Intercept shift of the capacitance–voltage line caused by a thin interfacial dielectric

A charge-free dielectric layer between a metal and a uniformly doped n-type semiconductor leaves the slope of 1/C² against voltage unchanged and moves the voltage intercept upward. The derivation below gives the shift, separates it from the voltage that the layer itself carries, and shows where uniform doping enters.

1. Premises and conventions

The junction is planar, and all quantities depend on one coordinate x. The dielectric occupies −d < x < 0 and has permittivity ε_i. The semiconductor occupies x > 0 and has permittivity ε_s. Both permittivities are absolute, scalar and independent of field. The metal ends at x = −d and carries its charge as a sheet there.

The following premises hold throughout, except where Section 8 replaces (b) and (c).

(a) The dielectric contains no charge, and neither of its interfaces carries trapped charge, fixed charge or a dipole.

(b) The donor density N_D is uniform, and all donors are ionised.

(c) Electrons obey Boltzmann statistics, and their quasi-Fermi level is flat throughout the semiconductor. Holes are left out.

(d) The semiconductor is thick enough to have a neutral bulk, in which the field vanishes and the electron density equals N_D.

(e) The electrons follow the small measuring signal without delay. The capacitance is the derivative of the stored charge, with any conduction current through the layer left out.

The elementary charge is q > 0, and the thermal voltage is V_T = k_B T/q. The applied voltage V is that of the metal relative to the semiconductor bulk, so forward bias is positive. The electrostatic potential φ(x) is set to zero in the neutral bulk. The band bending is ψ_s = −φ(0), and it is positive for a depleted surface. The symbol Q denotes the positive charge per unit area in the semiconductor. The metal then carries −Q, because the junction as a whole is neutral. C is the capacitance per unit area.

2. The total potential difference

Let Φ_m be the work function of the metal and Φ_s that of the semiconductor with flat bands. Without interface dipoles, the difference between the local vacuum levels of the metal and the semiconductor bulk is set by the electrostatic potential alone:

E_vac,m − E_vac,s = −q[φ(−d) − φ(∞)].

The Fermi levels lie at E_vac,m − Φ_m in the metal and at E_vac,s − Φ_s in the semiconductor bulk. A voltage V on the metal lowers its Fermi level by qV relative to that of the semiconductor:

E_vac,m − Φ_m = E_vac,s − Φ_s − qV.

Combining the two relations gives

φ(∞) − φ(−d) = V_bi − V, with V_bi = (Φ_m − Φ_s)/q.   (1)

The built-in voltage V_bi defined here is the total potential difference at V = 0. It includes the part across the dielectric, and it does not depend on d.

3. The voltage across the dielectric

Gauss's law is applied to the semiconductor from x = 0 to the field-free bulk. The enclosed charge Q produces a displacement of magnitude Q that points toward the metal. Since the interface at x = 0 carries no charge, the displacement is continuous there. Since the dielectric contains no charge, the displacement is uniform throughout it. The field in the dielectric therefore has magnitude Q/ε_i, and the potential difference across the layer is

V_i = φ(0) − φ(−d) = Q d/ε_i.   (2)

The remaining difference, φ(∞) − φ(0), equals ψ_s. Equation (1) becomes

V_bi − V = ψ_s + Q d/ε_i.   (3)

A relation between ψ_s and Q is now needed.

4. The charge of the semiconductor

By premises (c) and (d) the electron density is n = N_D exp(φ/V_T). The charge density is q(N_D − n), and Poisson's equation reads

d²φ/dx² = −(qN_D/ε_s)[1 − exp(φ/V_T)].

Multiplication by dφ/dx turns the left side into the derivative of (dφ/dx)²/2. Integration from x = 0, where φ = −ψ_s, to the bulk, where φ and dφ/dx vanish, gives

(1/2)[dφ/dx at x = 0⁺]² = (qN_D/ε_s) ∫ from −ψ_s to 0 of [1 − exp(φ/V_T)] dφ.

The integral is ψ_s − V_T[1 − exp(−ψ_s/V_T)]. Gauss's law gives dφ/dx = Q/ε_s at x = 0⁺, so that

Q² = 2qε_sN_D [ψ_s − V_T + V_T exp(−ψ_s/V_T)].   (4)

The term −V_T comes from the electrons in the gradual edge of the depletion region. The exponential comes from the electrons that remain at the surface.

A further premise is now made: the band bending is many times V_T throughout the voltage range in which the capacitance is measured. The exponential is then dropped. With the abbreviation

a = qε_sN_D,

equation (4) reduces to

ψ_s = V_T + Q²/(2a).   (5)

The same premise covers the derivative. Differentiating (4) with the exponential retained gives

dψ_s/dQ = Q / {a[1 − exp(−ψ_s/V_T)]},

and dropping the exponential gives Q/a, which is also the derivative of (5).

5. The capacitance

Inserting (5) into (3) expresses the voltage through the charge:

V_bi − V − V_T = Q²/(2a) + Q d/ε_i.   (6)

For Q > 0 the right side increases with Q, so each voltage below V_bi − V_T belongs to one positive charge. The charge on the metal is −Q, and the capacitance is its derivative with respect to the metal's voltage:

C = d(−Q)/dV = −dQ/dV.

Differentiating (6) with respect to Q gives −dV/dQ on the left. Therefore

1/C = Q/a + d/ε_i.   (7)

This is a series connection. The first term is the reciprocal capacitance of the depleted semiconductor, and the second is that of the dielectric. The first term depends on voltage through Q, and Q itself depends on d at a given voltage. The effect of the layer on 1/C² therefore follows after Q has been eliminated.

6. Elimination of the charge

Squaring (7) gives

1/C² = Q²/a² + 2Qd/(aε_i) + (d/ε_i)².

Multiplying (6) by 2/a gives

2(V_bi − V_T − V)/a = Q²/a² + 2Qd/(aε_i).

The right side consists of the first two terms of the square, including the mixed term. Substitution removes Q and leaves

1/C² = 2(V_bi − V_T − V)/(qε_sN_D) + (d/ε_i)².   (8)

This is a straight line in V. Its slope is

d(1/C²)/dV = −2/(qε_sN_D),   (9)

which contains neither d nor ε_i. The layer adds the constant (d/ε_i)², which has the dimension of a reciprocal squared capacitance per area. For a junction of area A with total capacitance C_A = AC, equation (8) is divided by A². The added constant is then [d/(ε_iA)]².

The voltage intercept V_int is the voltage at which the extrapolated line reaches zero. Setting the right side of (8) to zero gives

V_int = V_bi − V_T + ΔV,

ΔV = qε_sN_D d²/(2ε_i²).   (10)

For d = 0 the intercept is V_bi − V_T. The quantity ΔV is thus the rise of the apparent built-in voltage caused by the layer. It grows linearly with the doping and quadratically with the thickness. The area cancels, because it divides every term of the line by the same factor.

The shift also follows from the slope of the line. If m is the magnitude of the slope per unit area, (9) gives qε_sN_D = 2/m, and (10) becomes

ΔV = (d/ε_i)²/m.   (11)

The built-in voltage is recovered as V_bi = V_int + V_T − ΔV. With d/ε_i given, this correction requires neither N_D nor ε_s separately.

7. The shift is not the voltage across the layer

Two lengths put the result in geometric form. Let W = Q/(qN_D) be the equivalent depletion width, and let δ = ε_s d/ε_i be the thickness of semiconductor that has the same capacitance as the dielectric. Equation (7) becomes

1/C = (W + δ)/ε_s,

and equation (8), multiplied by ε_s², becomes

(W + δ)² = 2ε_s(V_bi − V_T − V)/(qN_D) + δ².

At V = V_bi − V_T this relation gives W = 0, while 1/C² still has the value (d/ε_i)². The straight line has to be continued by a further ΔV before it reaches zero, where formally W = −δ. The intercept is therefore a property of the extrapolated line and not a state of the junction.

With the Debye length L_D = √(ε_sV_T/(qN_D)), the shift in units of the thermal voltage is

ΔV/V_T = δ²/(2L_D²).   (12)

The layer's upward shift thus outweighs the downward shift V_T from the depletion edge when δ > √2 L_D.

The voltage actually carried by the layer follows from the positive root of (6). Let U = V_bi − V_T − V, with U > 0. Then

Q = a{√[2U/a + (d/ε_i)²] − d/ε_i}.

By (10), d/ε_i = √(2ΔV/a). Inserting this into V_i = Qd/ε_i gives

V_i = 2{√[ΔV(U + ΔV)] − ΔV}.   (13)

The two voltages differ in magnitude and in their dependence on bias. ΔV is constant, whereas V_i rises with U and vanishes at U = 0. Dividing (13) by ΔV shows that V_i > ΔV when √(1 + U/ΔV) > 3/2, which means U > 5ΔV/4.

They also act in opposite directions on two quantities that are both called barriers. Let χ be the electron affinity of the semiconductor, and let ζ be the energy of the conduction-band edge above the Fermi level in the neutral bulk, so that Φ_s = χ + ζ. Adding ζ to qV_bi gives Φ_m − χ. If V_int + V_T is taken for V_bi, this energy is overestimated by qΔV. The conduction-band edge at the semiconductor surface, however, lies at zero bias above the Fermi level by

ζ + qψ_s = Φ_m − χ − qV_i.

A thicker layer lowers this surface energy. The reason is that (6) at fixed V requires a smaller Q when d/ε_i increases, and (5) then gives a smaller ψ_s. The apparent barrier from the intercept rises while the band bending at the surface falls.

8. Where uniform doping enters

In this section the donor density N(x) may vary with depth. The depletion approximation replaces the Boltzmann electrons: there are no electrons for 0 < x < W, and the semiconductor is neutral for x > W. The charge is

Q = q ∫ from 0 to W of N(x) dx.

The field at depth x has magnitude (q/ε_s) ∫ from x to W of N(x′) dx′. Integrating it over the depletion region and exchanging the order of integration gives

ψ_s = (q/ε_s) ∫ from 0 to W of x N(x) dx.

An increase dW changes the charge by dQ = qN(W) dW. By (3), the total potential difference changes by

−dV = qN(W)(W/ε_s + d/ε_i) dW.

The ratio of the two changes is again 1/C = W/ε_s + d/ε_i. Differentiating the square of this expression gives

d(1/C²) = (2/ε_s)(W/ε_s + d/ε_i) dW.

Division by dV cancels the bracket:

d(1/C²)/dV = −2/[qε_sN(W)].   (14)

At a given depletion edge W, the slope is independent of the layer. At a given voltage, however, the layer changes W. If N(W) differs between the two positions of the depletion edge, the slope at that voltage differs as well. With uniform doping N(W) has one value, and the slope is unchanged at every voltage in the range.

The depth assigned to a slope is affected too. The length ε_s/C equals W + δ, so a doping profile plotted against ε_s/C is displaced by δ toward greater depth.

9. Numerical illustration: Ni on 4H-SiC with a thin SiO₂ layer

The model junction has an SiO₂ thickness of 1.5 nm, a donor density of 10¹⁸ cm⁻³ and a temperature of 300 K. The relative permittivities are assumed to be 4 for the oxide and 10 for the semiconductor. The work function of polycrystalline Ni is 5.02 eV (compiled value, Tran 2019). The flat-band work function of the doped semiconductor is assumed to be 3.7 eV. All premises of Section 1 are applied, so the results below are those of the model.

Built-in voltage. Equation (1) gives V_bi = 1.32 V. The thermal voltage is V_T = 25.9 mV.

Slope. Equation (9) gives a magnitude of 1.41 × 10⁵ m⁴ F⁻² V⁻¹, with or without the oxide.

Added constant. The reciprocal capacitance of the oxide is d/ε_i = 42.4 m² F⁻¹. Its square, the constant added to 1/C², is 1790 m⁴ F⁻².

Intercept. Equation (10), or equally the ratio of the added constant to the slope, gives

ΔV = 12.7 mV.

The intercept moves from 1.2941 V without the oxide to 1.3069 V with it. It remains below V_bi, because ΔV is smaller than V_T here. The lengths in (12) are δ = 3.75 nm and L_D = 3.78 nm.

Voltage across the oxide. At V = 0, equation (13) gives V_i = 232 mV, which is 18.3 times the intercept shift. The band bending in the semiconductor is ψ_s = 1.09 V. The exponential dropped from (4) is then exp(−ψ_s/V_T) = 5.4 × 10⁻¹⁹. It is smaller still under reverse bias, where ψ_s is larger.

The apparent built-in voltage V_int + V_T rises with oxide thickness, while the band bending ψ_s at V = 0 falls by a larger amount. Both are plotted against d for N_D = 10¹⁸ cm⁻³ and T = 300 K, with the permittivities and work functions of the model junction held fixed. Measured from the horizontal line at V_bi, the upward distance is ΔV and the downward distance is V_i.

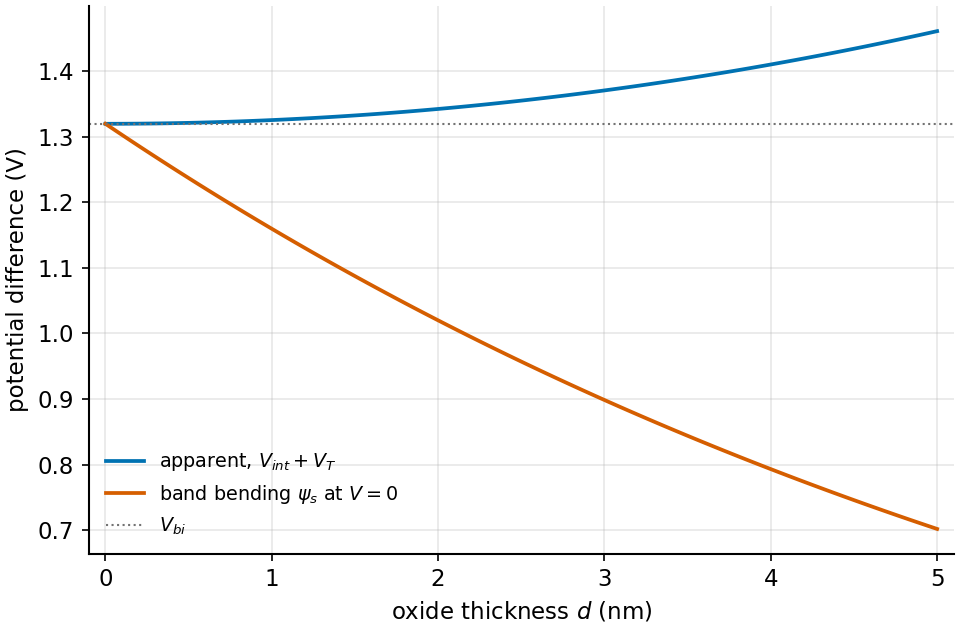

Check against the full charge relation. Equations (3) and (4) are solved numerically with the exponential retained, at voltages 1 mV on either side of V = 0 and of a reverse bias of 2 V. The difference quotients of the charge give the two capacitances, and a straight line through the two values of 1/C² gives the intercept. Relative to V_bi − V_T, this intercept is shifted by 12.7 mV, in agreement with (10).

For this model junction, the oxide therefore raises the apparent built-in voltage by 12.7 mV, and subtracting this amount from V_int + V_T restores V_bi = 1.32 V.